# How to read a curve between two approximations

A transistor's gate draws charge carriers into a semiconductor film, towards the insulator. How deep does the charge sit? Here are three ways to answer for an undoped organic film, 30 nm thick, at 300 K:

- **Even filling** ignores the gate's pull and spreads the charge uniformly. It needs no calculation.
- **Infinitely thick** includes the pull but ignores the back of the film. It needs one short formula.
- **30 nm film** includes both, but an equation must be solved numerically.

**Step 1: read one profile.** In panels (a) to (c), height is the fraction of charge between the insulator and depth $x$. A steep piece of curve therefore means densely packed charge. Where a curve crosses the grey line, half the charge has been collected. That depth is the half-charge depth.

**Step 2: check the right-hand edge.** All the charge must be inside the film, so a sound curve reaches 1 at 30 nm. Any shortfall is charge placed where there is no film. Compare the blue dashed curve's shortfall in (a) and (c).

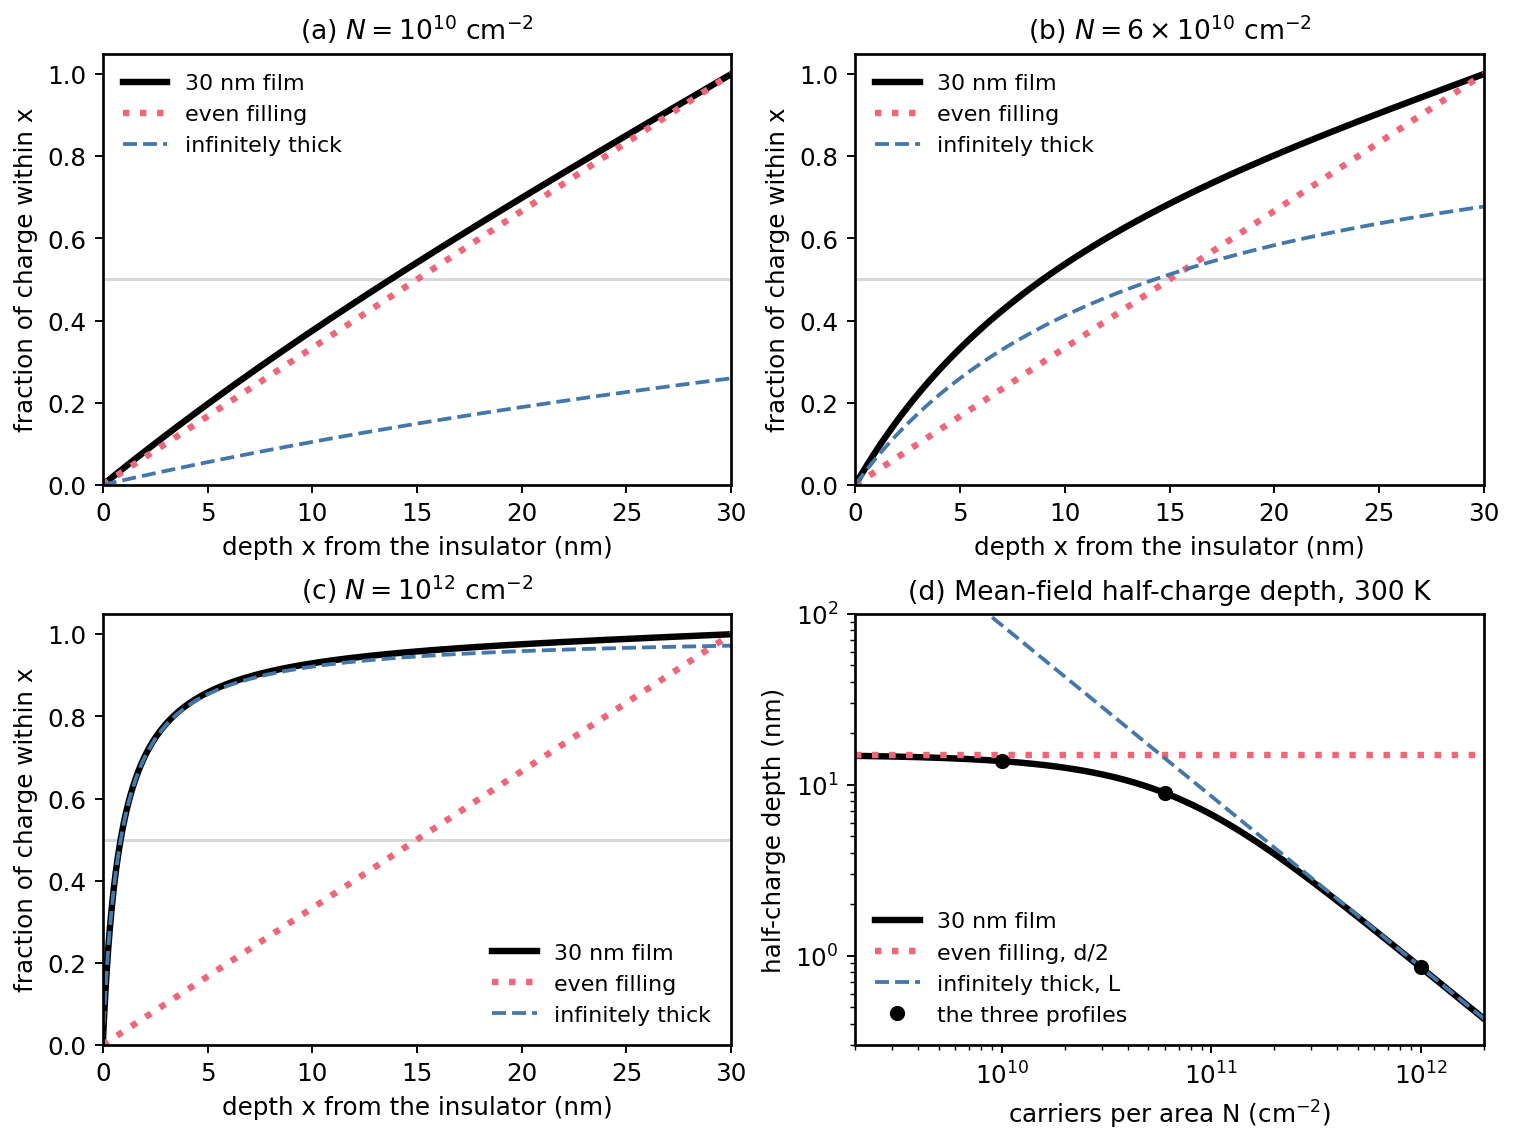

**Step 3: see where each option wins.** Panel (d) plots the half-charge depth against $N$, the number of carriers per area. On the left, black runs close to the dotted line, so even filling will do. On the right it joins the dashed line, so the short formula will do.

**Step 4: locate the changeover.** The dashed depth, called $L$, is proportional to $1/N$. At $N = 10^{12}$ cm⁻² it is just under 0.9 nm. Even filling always gives 15 nm, half the thickness. The two agree when

$$N \approx 10^{12} \times \frac{0.9}{15} = 6 \times 10^{10}\ \text{cm}^{-2}.$$

That is the density in panel (b).

**Step 5: look hard at the agreement.** In (b), the dotted and dashed curves cross the grey line at almost the same depth. Now find where black crosses it. The full answer is only about six-tenths of the value on which the two approximations agree.

They agree because their errors happen to match in size. One leaves out the pull towards the insulator; the other lets charge spread past the back of the film. Both omissions make the depth too large, so averaging the two answers wouldn't help. This is where the numerical solution earns its keep. A factor of ten in $N$ to either side of the crossing, the better approximation is already within about 6% of it.

**Step 6: ask what all three share.** Every curve treats the carriers as a smooth cloud. At low $N$ this hardly matters: the forces are too weak to disturb even filling much. At $10^{12}$ cm⁻², neighbours are about 10 nm apart, over ten times the half-charge depth. They push one another mostly sideways, not off the insulator as a smooth cloud would. A simulation with point charges gave a layer about a quarter thinner. There, improving the cloud picture matters far more than choosing between black and dashed.